Dear colleague,

A weak potential $U$ shifts the energy of a quasiparticle by $Z\Gamma U$, where $Z$ is the quasiparticle weight and $\Gamma$ is the vertex that the $GW$ approximation replaces by 1. At long wavelength the product $Z\Gamma$ has two limits, according to whether the wave number or the frequency goes to zero first. I derive both for you in six problems, the last of which applies them to a model for a SrVO$_3$ electrode.

I set $\hbar=1$ in the formulas and work at zero temperature. The electrons occupy one spin-degenerate band $k^2/2m$ in three dimensions, without disorder, on a rigid neutralising background. They interact through an instantaneous, isotropic density–density force: the Coulomb repulsion plus a short-range part. The ground state is a normal Fermi liquid, so the self-energy $\Sigma$ is real and differentiable at the Fermi surface, and Luttinger's theorem gives the density $n=k_F^3/3\pi^2$. With $p=(\mathbf k,E)$ and $E$ counted from the chemical potential $\mu$, the Green's function obeys

$$G^{-1}(p)=E+\mu-\frac{k^2}{2m}-\Sigma(k,E;\mu).$$

I leave the Coulomb Hartree potential out of $\Sigma$ and count it in the potential energy $U$, which is therefore the total one, external plus induced. A vector potential $\mathbf a$, with the charge absorbed, enters through $(-i\nabla-\mathbf a)^2/2m$. For fields proportional to $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, and with $Q=(\mathbf q,\omega)$, the first-order change

$$\delta G^{-1}(p+Q,p)=-\Gamma\,U+\boldsymbol\Lambda\cdot\mathbf a \tag{1}$$

defines the density vertex $\Gamma$ and the current vertex $\boldsymbol\Lambda$. Because $U$ is the total potential, these are the irreducible vertices, from which screening by a Coulomb line carrying $Q$ has been removed. Without interaction, $\Gamma=1$ and $\boldsymbol\Lambda=(\mathbf k+\mathbf q/2)/m$.

## Problem 1. The Ward identity

Show that charge conservation ties the two vertices to $G$.

**Solution.** The symmetry behind charge conservation is the change of phase $\psi\to e^{i\theta}\psi$ of the electron field. The interaction depends on $\psi^\dagger\psi$ and is unaffected, even if $\theta$ varies in space and time. The remaining terms keep their form if we add the fields

$$U=-\partial_t\theta,\qquad \mathbf a=\nabla\theta .$$

The density does not change, so no Hartree potential is induced. In these fields the inverse Green's function between space-time points 1 and 2 is $e^{i\theta(1)}G^{-1}(1,2)\,e^{-i\theta(2)}$, and its first-order change is $i[\theta(1)-\theta(2)]\,G^{-1}(1,2)$.

Now take $\theta=\theta_0e^{i(\mathbf q\cdot\mathbf r-\omega t)}$. The factor $\theta(1)$ adds $Q$ after $G^{-1}$ has acted, and $\theta(2)$ adds it before, so

$$\delta G^{-1}(p+Q,p)=i\theta_0\,[G^{-1}(p)-G^{-1}(p+Q)].$$

The field amplitudes are $U=i\omega\theta_0$ and $\mathbf a=i\mathbf q\theta_0$, for which (1) gives $-i\theta_0(\omega\Gamma-\mathbf q\cdot\boldsymbol\Lambda)$. Equating the two expressions, we obtain the Ward identity

$$\boxed{\;\omega\,\Gamma-\mathbf q\cdot\boldsymbol\Lambda=G^{-1}(p+Q)-G^{-1}(p)\;} \tag{2}$$

For free electrons both sides equal $\omega-\mathbf q\cdot(\mathbf k+\mathbf q/2)/m$. If you keep the bare vertices but dress $G$, the right side gains $\Sigma(p)-\Sigma(p+Q)$ and the left side does not. That combination violates (2) wherever the self-energy differs between $p$ and $p+Q$.

## Problem 2. The dynamic limit

Evaluate (2) at the Fermi surface. What does it say when $q\to0$ first, and what when $\omega\to0$ first?

**Solution.** To first order around $k=k_F$, $E=0$,

$$G^{-1}=\frac{E-\xi_k}{Z},\qquad \xi_k=v^*(k-k_F),$$

where the weight $Z$, the velocity $v^*$ and the effective mass $m^*$ are

$$\frac1Z=1-\partial_E\Sigma,\qquad v^*=\frac{k_F}{m^*}=Z\left(\frac{k_F}{m}+\partial_k\Sigma\right). \tag{3}$$

Adding the term $-\Gamma U$ of (1) moves the pole by $\delta\xi=Z\Gamma U$. I therefore call $Z\Gamma$ the coupling of the quasiparticle to the total potential.

Let $x$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. To first order in $Q$, the identity (2) reads

$$\omega\,Z\Gamma-\mathbf q\cdot Z\boldsymbol\Lambda=\omega-qv^*x. \tag{4}$$

I take both vertices to stay finite in either limit. Sending $q\to0$ first removes the current vertex. Dividing by $\omega$ and then sending $\omega\to0$ gives the dynamic limit $\Gamma^\omega$:

$$\boxed{\;\Gamma^\omega=1-\partial_E\Sigma,\qquad Z\Gamma^\omega=1\;} \tag{5}$$

This is the $Z$-factor cancellation. In Hedin's self-energy $\Sigma=iGW\Gamma$, with $W$ the screened interaction, the pole of $G$ carries a factor $Z$, and in this limit the vertex supplies $1/Z$.

Sending $\omega\to0$ first removes $\Gamma$ from (4). You then learn that the component of $Z\boldsymbol\Lambda$ along $\mathbf q$ is $v^*x$, while the static density vertex $\Gamma^q$ remains undetermined. It needs a separate argument.

## Problem 3. The static limit

Express $\Gamma^q$ through the compressibility $\kappa=n^{-2}\,dn/d\mu$, and then through the Landau parameter $F_0^s$.

**Solution.** I assume that the irreducible static response is continuous at $q=0$, so that we may compute it for a uniform $U$ with the electrons in equilibrium. The derivative $dn/d\mu$ is taken without the Hartree energy, that is, with the background following the electron density.

A uniform static $U$ enters the grand-canonical Hamiltonian through $\mu\to\mu-U$. Hence $\delta G^{-1}=-U\,\partial_\mu G^{-1}$ at fixed $k$ and $E$, and (1) gives

$$\Gamma^q=1-\partial_\mu\Sigma. \tag{6}$$

The two limits thus contain different derivatives of the same self-energy.

At every $\mu$ the Fermi surface satisfies $G^{-1}(k_F(\mu),0;\mu)=0$. Differentiate this condition, using $\partial_kG^{-1}=-v^*/Z$:

$$\Gamma^q-\frac{v^*}{Z}\frac{dk_F}{d\mu}=0 .$$

Luttinger's theorem gives $dn=(k_F^2/\pi^2)\,dk_F$. With the quasiparticle density of states for both spins, $N^*=m^*k_F/\pi^2$, this is $v^*dk_F=dn/N^*$, and so

$$Z\Gamma^q=\frac{1}{N^*}\frac{dn}{d\mu}.$$

Free electrons of mass $m$ at the same density have $dn/d\mu=mk_F/\pi^2$; call their compressibility $\kappa_0$. The right side is then $(m/m^*)\,\kappa/\kappa_0$.

Next let $f$ be the spin-symmetric Landau interaction, again without the Coulomb Hartree term. I expand it as $N^*f=\sum_l F_l^sP_l(\cos\vartheta)$, with Legendre polynomials $P_l$ of the angle $\vartheta$ between two Fermi momenta. An added density $dn$ raises $\mu$ by $dn/N^*$ through the filling of states and by $F_0^s\,dn/N^*$ through the interaction. Therefore $dn/d\mu=N^*/(1+F_0^s)$, and for $1+F_0^s>0$

$$\boxed{\;Z\Gamma^q=\frac{m}{m^*}\frac{\kappa}{\kappa_0}=\frac{1}{1+F_0^s}\;} \tag{7}$$

Comparing with (5), you see that the two limits agree if $F_0^s=0$ and differ otherwise.

## Problem 4. Between the limits

Find $Z\Gamma$ for any ratio $s=\omega/qv^*$, with $q\ll k_F$ and $\omega\ll v^*k_F$. Take $F_l^s=0$ for $l\ge2$.

**Solution.** Our premises make the electron system Galilean invariant, so Landau's relation $m^*/m=1+F_1^s/3$ fixes $F_1^s$. Write the change of occupation as $-\nu(x)\,\partial n^0/\partial\xi$, where $n^0$ is the Fermi step, and let $\langle\cdots\rangle=\frac12\int_{-1}^1\cdots\,dx$. The induced density is $\delta n=N^*\langle\nu\rangle$. The energy shift and Landau's collisionless kinetic equation are

$$\delta\xi=U+F_0^s\langle\nu\rangle+F_1^s\,x\,\langle x\nu\rangle,\qquad (s-x)\,\nu=x\,\delta\xi. \tag{8}$$

For the retarded response, $s$ carries an infinitesimal positive imaginary part.

Averaging the kinetic equation gives $s\langle\nu\rangle=(1+F_1^s/3)\langle x\nu\rangle$, which is the continuity equation. It eliminates $\langle x\nu\rangle$:

$$\delta\xi=U+(F_0^s+Asx)\langle\nu\rangle,\qquad A=\frac{F_1^s}{1+F_1^s/3}.$$

We need the angular average

$$L(s)=\left\langle\frac{x}{x-s}\right\rangle=1-\frac s2\ln\frac{s+1}{s-1}.$$

For $0<s<1$ the logarithm stands for $\ln[(1+s)/(1-s)]-i\pi$. Since $\langle x\rangle=0$, we also have $\langle x^2/(x-s)\rangle=sL$. Averaging $\nu=x\,\delta\xi/(s-x)$ now gives $\langle\nu\rangle=-LU-(F_0^s+As^2)L\langle\nu\rangle$, or

$$\langle\nu\rangle=-\frac{L\,U}{1+(F_0^s+As^2)L}. \tag{9}$$

Insert this into $\delta\xi=Z\Gamma U$:

$$\boxed{\;Z\Gamma=\frac{1+As(s-x)L}{1+(F_0^s+As^2)L}\;} \tag{10}$$

The coupling depends on $\omega$ and $q$ through their ratio, which is why the order of limits matters. At $s=0$ we have $L=1$ and recover (7): the Fermi surface has adjusted to the potential, and the displaced density acts back through $F_0^s$. For large $s$ we have $L\simeq-1/3s^2$, so numerator and denominator both tend to $1-A/3$ and we recover (5): the induced density vanishes, and with it the feedback. Keeping one more order,

$$Z\Gamma=1+\frac{F_1^s\,x}{3s}+O(s^{-2}). \tag{11}$$

## Problem 5. The polarisation

Does $Z\Gamma^\omega=1$ allow you to drop the vertex from the irreducible polarisation $\Pi=\delta n/U$?

**Solution.** Quasiparticles of mass $m^*$ with unit weight and no vertex have $\delta\xi=U$, and (8) gives them the bubble $\Pi_b=-N^*L$. From (9),

$$\frac{\Pi}{\Pi_b}=\frac{1}{1+(F_0^s+As^2)L}.$$

In the static limit this ratio is $1/(1+F_0^s)$, so that $\Pi=-dn/d\mu$, the compressibility sum rule. In the dynamic limit it is $1/(1-A/3)=m^*/m$. Using $N^*v^{*2}/3=n/m^*$, we find there

$$\Pi_b\simeq\frac{nq^2}{m^*\omega^2},\qquad \Pi\simeq\frac{nq^2}{m\omega^2}.$$

The second form contains the bare mass, as the $f$-sum rule requires. The answer is therefore no: the bubble is wrong in the static limit unless $F_0^s=0$, and in the dynamic limit unless $m^*=m$.

You can trace the missing factor in $\Pi=N^*\langle xZ\Gamma/(s-x)\rangle$. The leading term of (11) contributes $N^*/3s^2$, because its part of order $1/s$ averages to zero. The next term of (11) contributes $N^*F_1^s/9s^2$, which is of the same order, although that term vanishes in the limit of the vertex itself.

## Problem 6. A model for a SrVO$_3$ electrode

Represent the correlated metal by the one-band liquid above, with these assumed parameters: $Z$ = 0.5, $F_0^s$ = 2, $n$ = 2 × 10²² cm$^{-3}$, a band mass $m$ of 1 electron mass, and $\partial_k\Sigma=0$ at the Fermi surface. Every number below belongs to this model and is not a measured property of SrVO$_3$.

(a) Find both limits of the vertex and the compressibility. (b) Follow the coupling in frequency for a probe with $q$ = 0.01 nm$^{-1}$ and a quasiparticle moving perpendicular to $\mathbf q$. (c) Find what setting $\Gamma=1$ does to the coupling and to static screening.

**Solution.** (a) With $\partial_k\Sigma=0$, (3) gives $m^*/m=1/Z$ = 2, so $F_1^s$ = 3 and $A$ = 1.50. By (5) the dynamic vertex is $\Gamma^\omega$ = 2. By (7) the static coupling is $Z\Gamma^q$ = 0.333, so $\Gamma^q$ = 0.667. The same interaction thus raises the vertex above 1 in one limit and lowers it below 1 in the other. Because $Zm^*/m=1$ here, (7) also gives $\kappa/\kappa_0=\Gamma^q$ = 0.667.

(b) Restoring $\hbar$, we have $k_F$ = 8.40 nm$^{-1}$ and $v^*$ = 486 km/s. The energy that separates the two regimes is $\hbar qv^*$ = 3.20 meV. The conditions of Problem 4 are met, since $q/k_F$ = 0.00119 and the highest frequency below has $\omega/v^*k_F$ = 0.0119. Equation (10) at $x=0$ gives:

| $s$ | $\hbar\omega$ (meV) | Re $Z\Gamma$ | Im $Z\Gamma$ |
|---|---|---|---|
| 0 | 0 | 0.333 | 0 |
| 0.5 | 1.60 | 0.368 | −0.144 |
| 3 | 9.60 | 1.21 | 0 |
| 10 | 32.0 | 1.01 | 0 |

The imaginary part appears for $0<s<1$, where some quasiparticles satisfy $\omega=qv^*x$ and absorb energy from the probe. The denominator of (10) vanishes at $s$ = 1.61, or $\hbar\omega$ = 5.16 meV, so along the real frequency axis the coupling passes through a pole on its way between the two limits.

The plot compares the approach to the static limit, $s=u$, with the approach to the dynamic limit, $s=1/u$, using (10) at $x=0$ with $F_0^s$ = 2 and $A$ = 1.50. As $u\to0$ the coupling tends to 0.333 on the static side and to 1 on the dynamic side, and the value $Z$ = 0.5 that $\Gamma=1$ would give matches neither. As $u$ grows, the static side acquires an imaginary part, while the dynamic side stays real and rises towards the pole, which lies beyond the plotted range at $u$ = 0.62.

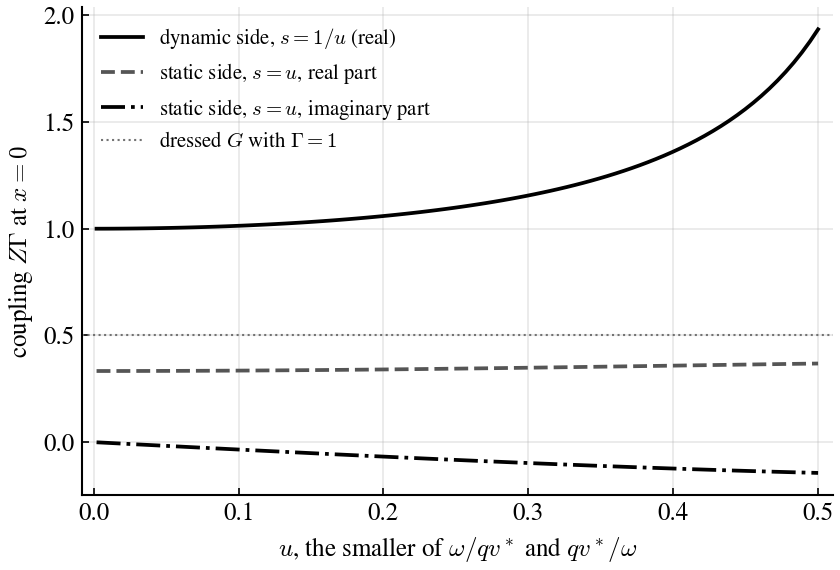

(c) A dressed $G$ with $\Gamma=1$ gives the coupling $Z$ at every $s$. This is 0.5 times the dynamic value and 1.50 times the static one. Unit-weight quasiparticles with $\Gamma=1$ have the coupling 1, which reproduces the dynamic value but is 3 times the static one.

The dielectric function, in SI units with elementary charge $e$, is $\epsilon=1-e^2\Pi/\epsilon_0q^2$. Its leading static term as $q\to0$ is $q_s^2/q^2$, with

$$q_s^2=\frac{e^2}{\epsilon_0}\frac{dn}{d\mu}=\frac{e^2N^*}{\epsilon_0}\,Z\Gamma^q .$$

The model has $N^*$ = 22.3 eV$^{-1}$ nm$^{-3}$ and $q_s$ = 11.6 nm$^{-1}$. The bubble $\Pi_b$ would give 20.1 nm$^{-1}$, too large by the factor $\sqrt{1+F_0^s}$ = 1.73.

For a metal that meets our premises, your measurement of $Z$ therefore fixes the dynamic vertex through (5) and leaves the static one open. To obtain the static coupling from (7), you need the two ratios $m^*/m$ and $\kappa/\kappa_0$.